# Dimer rotation: the angle and its convergence rate

## Definitions and premises

A dimer is a pair of configurations $\mathbf R\pm\ell\mathbf N$ with midpoint $\mathbf R$, half-length $\ell$ and unit axis $\mathbf N$, in a space of $n\ge3$ coordinates. It is rotated at fixed midpoint to find the direction of lowest curvature of the energy $E$, which at a first-order saddle point is the unstable mode. The coordinates may be Cartesian or mass-weighted. Lengths and angles are Euclidean in the chosen set, and the force is $\mathbf F=-\nabla E$.

We take $E$ to be quadratic within a distance $\ell$ of $\mathbf R$, with symmetric Hessian $K$, and the forces to be free of noise. With $\mathbf F(\mathbf R)$ known, one force evaluation then gives the product

$$K\mathbf N=\frac{\mathbf F(\mathbf R)-\mathbf F(\mathbf R+\ell\mathbf N)}{\ell}.\tag{1}$$

The curvature along the dimer is the Rayleigh quotient $C=\mathbf N^{T}K\mathbf N$. Its residual

$$\mathbf g=K\mathbf N-C\,\mathbf N$$

is orthogonal to $\mathbf N$. If $\mathbf g=0$, the axis is an eigenvector and the rotations stop, so we take $\mathbf g\ne0$.

Turning the axis towards a unit vector $\boldsymbol\Theta\perp\mathbf N$ gives

$$\mathbf N(\phi)=\mathbf N\cos\phi+\boldsymbol\Theta\sin\phi,\qquad C(\phi)=\mathbf N(\phi)^{T}K\,\mathbf N(\phi).$$

A prime denotes $d/d\phi$, and $C$ or $\mathbf N$ without an argument means the value at $\phi=0$. The initial slope is $C'(0)=2\boldsymbol\Theta^{T}K\mathbf N=2\boldsymbol\Theta^{T}\mathbf g$. By the Cauchy–Schwarz inequality it is most negative for $\boldsymbol\Theta=-\mathbf g/|\mathbf g|$. A **steepest-descent rotation** uses this $\boldsymbol\Theta$ and turns the axis to the minimum of $C(\phi)$, whose value we call $C_{\rm new}$.

The Hessian has eigenvalues $\lambda_1<\lambda_2\le\dots\le\lambda_n$ and orthonormal eigenvectors $\mathbf e_i$. We write $\mathbf N=\sum_i c_i\mathbf e_i$ and $d_i=\lambda_i-\lambda_1$. The **curvature error** is

$$\varepsilon=C-\lambda_1=\sum_{i\ge2}d_i\,c_i^2\ge0,$$

and after the rotation it is $\varepsilon_{\rm new}=C_{\rm new}-\lambda_1$.

## Result

In the rotation plane the curvature is

$$C(\phi)=\frac{a_0}{2}+a_1\cos2\phi+b_1\sin2\phi.\tag{2}$$

The value and slope at $\phi=0$ and the value at one trial angle $0<\phi_1\le\pi/2$ fix the coefficients:

$$b_1=\frac{C'(0)}{2},\qquad a_1=\frac{C(0)-C(\phi_1)+b_1\sin2\phi_1}{1-\cos2\phi_1},\qquad a_0=2\,[C(0)-a_1].\tag{3}$$

For steepest descent $b_1=-|\mathbf g|<0$. With the principal branch of the arctangent, the minimum lies at

$$\phi_{\min}=\begin{cases}\tfrac12\arctan(b_1/a_1), & a_1<0,\\ \pi/4, & a_1=0,\\ \tfrac12\arctan(b_1/a_1)+\pi/2, & a_1>0.\end{cases}\tag{4}$$

If the starting curvature is below $\lambda_2$, successive steepest-descent rotations drive $C$ to $\lambda_1$. In the limit $\varepsilon\to0$, the worst ratio $\varepsilon_{\rm new}/\varepsilon$ for one rotation is

$$\sigma^2=\left(\frac{\lambda_n-\lambda_2}{\lambda_n+\lambda_2-2\lambda_1}\right)^2=\left(\frac{\kappa-1}{\kappa+1}\right)^2,\qquad\kappa=\frac{d_n}{d_2},\tag{5}$$

with $\sigma\ge0$. At finite error the ratio is bounded by (9) and (14) below, both of which tend to $\sigma^2$.

## Route 1: calculus on the circle and a moment inequality

### The form of the curve

The rotating axis obeys $\mathbf N''(\phi)=-\mathbf N(\phi)$. Differentiating $C(\phi)$ three times and using the symmetry of $K$ gives, with all quantities taken at the angle $\phi$,

$$C'=2\,\mathbf N'^{T}K\mathbf N,\qquad C''=2\,\mathbf N'^{T}K\mathbf N'-2C,\qquad C'''=-4\,\mathbf N'^{T}K\mathbf N-2C'=-4C'.$$

The slope therefore satisfies the harmonic-oscillator equation with angular frequency 2 and is a combination of $\cos2\phi$ and $\sin2\phi$. One integration adds a constant and gives (2).

From (2), $C'(0)=2b_1$ and $C(0)=a_0/2+a_1$. Subtracting the trial value removes $a_0$:

$$C(0)-C(\phi_1)=a_1(1-\cos2\phi_1)-b_1\sin2\phi_1.$$

Solving these three relations for the coefficients gives (3).

### The minimum

Put $r=\sqrt{a_1^2+b_1^2}$ and define $\psi$ by $a_1=-r\cos2\psi$ and $b_1=-r\sin2\psi$. Since $b_1<0$, we can take $0<2\psi<\pi$. Then

$$C(\phi)=\frac{a_0}{2}-r\cos2(\phi-\psi),$$

so $\phi_{\min}=\psi$ and $C_{\rm new}=a_0/2-r$.

For $a_1<0$ the angle $2\psi$ is below $\pi/2$ and equals $\arctan(b_1/a_1)$. For $a_1=0$ it equals $\pi/2$. For $a_1>0$ it exceeds $\pi/2$, and the principal arctangent returns $2\psi-\pi$. In that case $\tfrac12\arctan(b_1/a_1)$ is the position of the maximum, and $\pi/2$ must be added. This proves (4).

### The gain of one rotation

The rotation lowers the curvature by $\delta=C-C_{\rm new}=r+a_1$, which is positive because $r>|a_1|$. It follows that

$$\delta\,(\delta-2a_1)=(r+a_1)(r-a_1)=b_1^2.\tag{6}$$

To connect $a_1$ and $b_1$ to the spectrum, define the shifted eigenvalues $x_i=\lambda_i-C$ and their moments

$$m_j=\sum_i c_i^2\,x_i^{\,j}.$$

Normalisation gives $m_0=1$, and the definition of $C$ gives $m_1=0$. The residual has components $x_ic_i$, so $b_1^2=|\mathbf g|^2=m_2$ and $\boldsymbol\Theta^{T}K\boldsymbol\Theta-C=m_3/m_2$.

The second derivative at $\phi=0$ is $-4a_1$ by (2). It is also $2(\boldsymbol\Theta^{T}K\boldsymbol\Theta-C)$, because $\mathbf N'(0)=\boldsymbol\Theta$. Hence $-2a_1=m_3/m_2$, and (6) becomes

$$\delta\left(\delta+\frac{m_3}{m_2}\right)=m_2.\tag{7}$$

### Bounding the third moment

Now let $C<\lambda_2$, and put $u=\lambda_2-C$ and $v=\lambda_n-C$, both positive. The shifted spectrum consists of the point $x_1=-\varepsilon$ and of points in the interval $[u,v]$. The cubic

$$P(x)=(x+\varepsilon)(x-u)(x-v)=x^3-(u+v-\varepsilon)x^2+[uv-\varepsilon(u+v)]\,x+\varepsilon uv$$

vanishes at $x_1$ and is non-positive on $[u,v]$. Its average with the weights $c_i^2$ is therefore non-positive. The linear term drops out of this average because $m_1=0$, leaving

$$\frac{m_3}{m_2}\le u+v-\varepsilon-\frac{\varepsilon uv}{m_2}.\tag{8}$$

Insert (8) into (7) and use $\varepsilon-\delta=\varepsilon_{\rm new}\ge0$:

$$m_2+\frac{\delta\,\varepsilon uv}{m_2}\le\delta\,(u+v-\varepsilon_{\rm new})\le\delta\,(u+v).$$

By the inequality of the arithmetic and geometric means, the left side is at least $2\sqrt{\delta\,\varepsilon uv}$. This eliminates $m_2$. Squaring and dividing by $\delta$ gives

$$\delta\ge\frac{4uv}{(u+v)^2}\,\varepsilon.$$

Since $1-4uv/(u+v)^2=(v-u)^2/(v+u)^2$, the error obeys

$$\frac{\varepsilon_{\rm new}}{\varepsilon}\le q_1=\left(\frac{\lambda_n-\lambda_2}{\lambda_n+\lambda_2-2C}\right)^2=\frac{(d_n-d_2)^2}{(d_n+d_2-2\varepsilon)^2}.\tag{9}$$

For $C<\lambda_2$ the factor $q_1$ is below 1. Each rotation lowers $C$, so the premise stays true and $q_1$ does not grow. The error therefore falls at least geometrically to zero. As it does, $C\to\lambda_1$ and $q_1\to\sigma^2$, the factor in (5).

## Route 2: a projected eigenproblem and a polynomial filter

### The projected Hessian

A unit vector in the rotation plane has coordinates $\mathbf z=(\cos\phi,\sin\phi)^T$ in the basis $\mathbf N,\boldsymbol\Theta$. Its curvature is $\mathbf z^{T}M\mathbf z$, where

$$M=\begin{pmatrix}\mathbf N^{T}K\mathbf N&\mathbf N^{T}K\boldsymbol\Theta\\ \boldsymbol\Theta^{T}K\mathbf N&\boldsymbol\Theta^{T}K\boldsymbol\Theta\end{pmatrix}=\frac{a_0}{2}\begin{pmatrix}1&0\\0&1\end{pmatrix}+\begin{pmatrix}a_1&b_1\\ b_1&-a_1\end{pmatrix}.$$

In this route the split into a multiple of the identity and a traceless part defines the coefficients: $a_0=M_{11}+M_{22}$, $a_1=(M_{11}-M_{22})/2$ and $b_1=M_{12}$. Multiplying out gives

$$\mathbf z^{T}M\mathbf z=\frac{a_0}{2}+a_1(\cos^2\phi-\sin^2\phi)+2b_1\sin\phi\cos\phi,$$

which is (2).

The product $K\mathbf N$ supplies the first column of $M$, namely $M_{11}=C(0)$ and $M_{12}=-|\mathbf g|=C'(0)/2$. The trial curvature supplies the remaining element through

$$C(\phi_1)=M_{11}\cos^2\phi_1+M_{12}\sin2\phi_1+M_{22}\sin^2\phi_1.$$

Solving for $M_{22}$ and forming the half-difference gives

$$\frac{M_{11}-M_{22}}{2}=\frac{M_{11}-C(\phi_1)+M_{12}\sin2\phi_1}{2\sin^2\phi_1}.$$

With $2\sin^2\phi_1=1-\cos2\phi_1$ and $M_{11}=a_0/2+a_1$, this is (3).

### The lower eigenvector

By the Rayleigh–Ritz theorem, the minimum of $\mathbf z^{T}M\mathbf z$ over unit vectors is the lower eigenvalue of the symmetric matrix $M$. The traceless part squares to $r^2$ times the identity, with $r=\sqrt{a_1^2+b_1^2}$. The eigenvalues are thus $a_0/2\pm r$, and $C_{\rm new}=a_0/2-r$.

The first row of the eigenvector equation reads $(a_1+r)\cos\phi+b_1\sin\phi=0$, so

$$t=\tan\phi_{\min}=\frac{r+a_1}{|b_1|}>0.\tag{10}$$

This places $\phi_{\min}$ between 0 and $\pi/2$. Squaring gives $1-t^2=-2a_1(r+a_1)/b_1^2$. For $a_1\ne0$ the double-angle formula then yields

$$\tan2\phi_{\min}=\frac{2t}{1-t^2}=\frac{b_1}{a_1}.$$

The sign of $1-t^2$ is opposite to that of $a_1$. The angle is therefore below $\pi/4$ for $a_1<0$, equal to it for $a_1=0$ and above it for $a_1>0$. These are the three cases of (4).

### A comparison vector in the plane

Because $K\mathbf N=C\,\mathbf N-|\mathbf g|\,\boldsymbol\Theta$, the rotation plane contains every vector obtained by applying a first-degree polynomial in $K$ to $\mathbf N$. We choose the polynomial that equals 1 at $\lambda_1$ and vanishes at the centre of the interval $[\lambda_2,\lambda_n]$:

$$\mathbf y=\frac{s\,\mathbf N-K\mathbf N}{s-\lambda_1},\qquad s=\frac{\lambda_2+\lambda_n}{2}.$$

The components of $\mathbf y$ are $f_ic_i$ with $f_i=(s-\lambda_i)/(s-\lambda_1)$. Here $f_1=1$, and for $i\ge2$

$$|f_i|\le\frac{(\lambda_n-\lambda_2)/2}{s-\lambda_1}=\sigma.$$

The filter keeps the wanted component and multiplies each of the others by a factor of magnitude at most $\sigma$.

Since $C_{\rm new}$ is the lowest Rayleigh quotient in the plane, $\mathbf y^{T}K\mathbf y-C_{\rm new}\,\mathbf y^{T}\mathbf y\ge0$. Let $C<\lambda_2$. Then $C_{\rm new}\le C<\lambda_2$, so $\lambda_i-C_{\rm new}$ is positive for $i\ge2$, and

$$0\le\sum_i(\lambda_i-C_{\rm new})f_i^2c_i^2\le-\varepsilon_{\rm new}\,c_1^2+\sigma^2\sum_{i\ge2}(\lambda_i-C_{\rm new})\,c_i^2.\tag{11}$$

### The contraction

For $i\ge2$ the ratio

$$\frac{\lambda_i-C_{\rm new}}{\lambda_i-C}=1+\frac{C-C_{\rm new}}{\lambda_i-C}$$

is largest at $i=2$. The definition of $C$ also gives $\sum_{i\ge2}(\lambda_i-C)c_i^2=\varepsilon c_1^2$. Together these imply

$$\sum_{i\ge2}(\lambda_i-C_{\rm new})\,c_i^2\le\frac{\lambda_2-C_{\rm new}}{\lambda_2-C}\,\varepsilon\,c_1^2.$$

Insert this into (11). We may divide by $c_1^2$, since $c_1=0$ would imply $C\ge\lambda_2$. The outcome is

$$\rho_{\rm new}\le\sigma^2\rho,\qquad\rho=\frac{C-\lambda_1}{\lambda_2-C}=\frac{\varepsilon}{d_2-\varepsilon}.\tag{12}$$

The factor in (12) does not depend on the current axis. With a subscript $k$ for the value after $k$ rotations,

$$\frac{\varepsilon_k}{d_2}\le\rho_k\le\sigma^{2k}\rho_0,\tag{13}$$

so the error tends to zero. Solving (12) for $\varepsilon_{\rm new}$ and using $1-\sigma^2=4d_2d_n/(d_2+d_n)^2$ gives

$$\frac{\varepsilon_{\rm new}}{\varepsilon}\le q_2=\frac{\sigma^2}{1-(1-\sigma^2)\,\varepsilon/d_2}=\frac{(d_n-d_2)^2}{(d_n+d_2)^2-4d_n\varepsilon}.\tag{14}$$

As $\varepsilon\to0$, $q_2\to\sigma^2$, which is again the factor in (5).

## Sharpness and cost

If $\lambda_n=\lambda_2$, both bounds vanish and one rotation finds $\mathbf e_1$. From here on we take $\lambda_n>\lambda_2$. The last denominator in (14) exceeds the last one in (9) by $4\varepsilon(d_2-\varepsilon)>0$. Route 2 thus gives the tighter bound at finite error: $\sigma^2<q_2<q_1$.

To show that the limit $\sigma^2$ cannot be lowered, take the axis

$$\mathbf N\propto\mathbf e_1+\eta\left(\mathbf e_2+\frac{d_2}{d_n}\,\mathbf e_n\right).\tag{15}$$

To order $\eta^2$,

$$\varepsilon=\eta^2\,\frac{d_2(d_2+d_n)}{d_n},\qquad m_2=2\eta^2d_2^2,\qquad m_3=\eta^2d_2^2\,(d_2+d_n).$$

To the same order (7) gives $\delta=m_2^2/m_3$. Hence $\delta/\varepsilon\to4d_2d_n/(d_2+d_n)^2=1-\sigma^2$ as $\eta\to0$, and the ratio $\varepsilon_{\rm new}/\varepsilon$ tends to $\sigma^2$. This completes the proof that (5) is the limiting worst case.

Let $\theta$ be the angle between the axis and the line along $\mathbf e_1$. Then $\varepsilon\ge d_2\sum_{i\ge2}c_i^2=d_2\sin^2\theta$. By (13), a tolerance $\theta_*$ is met once

$$k\ge\frac{\ln(\rho_0/\sin^2\theta_*)}{\ln(1/\sigma^2)}.\tag{16}$$

Since $\ln(1/\sigma^2)=4\,\mathrm{artanh}(1/\kappa)\ge4/\kappa$, this sufficient count grows at most linearly with $\kappa$ at fixed $\rho_0$ and $\theta_*$.

Each rotation needs one new force evaluation, the one at the trial angle. The product for the rotated axis follows from linearity:

$$K\mathbf N(\phi)=\frac{\sin(\phi_1-\phi)\,K\mathbf N+\sin\phi\;K\mathbf N(\phi_1)}{\sin\phi_1}.$$

## What each route assumes

**Both routes, for the angle.** The energy is quadratic over the dimer, the midpoint is fixed and the forces are free of noise, so that one symmetric matrix $K$ describes every evaluation of (1). The trial angle has $\sin\phi_1\ne0$. By (3), an error $\Delta$ in the trial curvature would shift $a_1$ by $-\Delta/(2\sin^2\phi_1)$. No property of the spectrum enters, and (2) to (4) hold for any unit $\boldsymbol\Theta\perp\mathbf N$ with $b_1<0$.

**Both routes, for the rate.** The lowest eigenvalue is non-degenerate, and the starting curvature is below $\lambda_2$. Where $\lambda_1<0\le\lambda_2$, any axis of negative curvature meets this condition. Some condition on the start is necessary: if $c_1=0$, the residual has no component along $\mathbf e_1$ either, and every later axis has $C\ge\lambda_2$. The eigenvalues appear in the bounds, but the rotation itself is computed without them.

**Route 1** uses the steepest-descent direction to identify $b_1^2$ with $m_2$ and $-2a_1$ with $m_3/m_2$. It also requires the rotation to end at $\phi_{\min}$, because (7) is an equation for the gain at that angle. The spectrum enters through the sign of the cubic $P$. In return, the route expresses the actual gain of each rotation through two moments.

**Route 2** uses two properties of the new curvature: it is no higher than $C$, and it is no higher than the Rayleigh quotient of $\mathbf y$. The proof of the rate makes no use of the angle formula. Bounds (12) to (14) therefore hold for minimisation over any subspace that contains $\mathbf N$ and $K\mathbf N$, including one enlarged by the previous axis.

## A model of H on Ni(111)

We represent a hydrogen atom at a saddle between two adsorption sites by a model of six harmonic modes, three of hydrogen and three of the metal. In mass-weighted coordinates the eigenvalues are squared angular frequencies. We multiply all curvatures by $\hbar^2$ and quote them in meV², which changes neither $\phi_{\min}$ nor $\sigma$.

- The unstable H mode has an assumed $\hbar|\omega|$ of 60 meV.
- The two stiff H modes have assumed energies of 130 and 170 meV.
- The soft metal modes are assumed to lie at 0.25, 0.5 and 1 times $k_B\Theta_D$. The Debye temperature $\Theta_D$ of Ni is 450 K (compiled value, Wikipedia), so $k_B\Theta_D$ is 38.8 meV.

The results below belong to this model and make no claim about the real surface. Its eigenvalues $\lambda_1$, $\lambda_2$ and $\lambda_n$ are -3600, 94 and 28900 meV², which give a factor $\sigma^2$ of 0.633.

### Four rotations

We start from an axis whose five stable-mode components are each 0.2 times the unstable one, and use a trial angle of 0.5 rad. The starting curvature is -1408 meV², below $\lambda_2$. In the first rotation $b_1$ is -6801 meV², the trial curvature is -1542 meV², and (3) gives an $a_1$ of -12158 meV². All four rotations have $a_1<0$ and use the first case of (4).

| Rotation | $\phi_{\min}$ (degrees) | $\varepsilon$ before (meV²) | $\varepsilon_{\rm new}/\varepsilon$ | Bound $q_2$ | Bound $q_1$ |
|---|---|---|---|---|---|
| 1 | 14.6 | 2192 | 0.191 | 0.810 | 0.820 |
| 2 | 6.25 | 419 | 0.525 | 0.661 | 0.664 |
| 3 | 4.05 | 220 | 0.596 | 0.648 | 0.649 |
| 4 | 3.04 | 131 | 0.602 | 0.642 | 0.643 |

Each ratio lies below both bounds. By (16), 19 rotations suffice to bring this axis within 1° of the unstable mode.

For the unfavourable axis (15) with $\eta$ equal to 0.001, the ratio is 0.633, which reproduces $\sigma^2$. With $\eta$ equal to 0.5 it is 0.683, above $\sigma^2$ and below the value 0.690 of $q_2$. At finite error, therefore, $\sigma^2$ bounds the reduction of $\rho$, while the reduction of $\varepsilon$ needs (9) or (14).

The curvature error $\varepsilon$ runs in the figure from near zero almost to the gap $d_2$ of 3694 meV², with the model spectrum held fixed and $\eta$ in (15) adjusted to give each error. The ratio $\varepsilon_{\rm new}/\varepsilon$ for this axis stays between $\sigma^2$ and $q_2$, and it meets both bounds at the limit $\sigma^2$ of 0.633 as $\varepsilon\to0$, whereas the bounds rise to 1 as $\varepsilon\to d_2$. The four rotations of the table, read from right to left, reduce the error by more than this worst case, but their ratios climb towards $\sigma^2$.

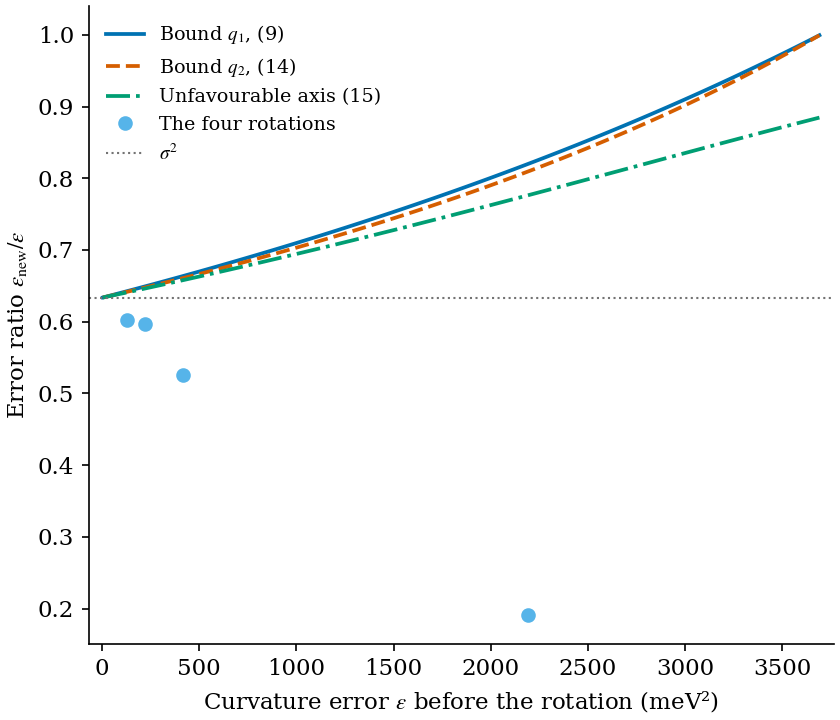

### Which modes set the rate

By (12), a factor of ten in $\rho$ takes at most $\ln10/\ln(1/\sigma^2)$ rotations, rounded up. The table gives this quantity before rounding for the model and three variants.

| Case | $\kappa$ | $\sigma^2$ | Rotations per decade |
|---|---|---|---|
| Mass-weighted model | 8.80 | 0.633 | 5.04 |
| Softest metal frequency set to zero | 9.03 | 0.641 | 5.18 |
| Unstable frequency halved | 30.0 | 0.875 | 17.3 |
| Cartesian coordinates | 10.0 | 0.671 | 5.76 |

Removing the stiffness of the softest metal mode raises the count by less than one part in twenty. Halving the unstable frequency narrows the gap $d_2=\lambda_2+|\lambda_1|$ and more than triples the count.

For the last row we assume that each mode moves a single species, with mass 1.008 amu for H or 58.69 amu for Ni. The Cartesian eigenvalues are then the mass times the squared frequency. The unstable mode has −0.868 eV/Å², and the softest metal mode supplies $\lambda_2$ at 1.32 eV/Å². The highest metal mode, at 21.1 eV/Å², now lies above the stiffest H mode, at 6.97 eV/Å². In this model the upper end of the spectrum in (5) is thus set by hydrogen in mass-weighted coordinates and by the metal in Cartesian ones.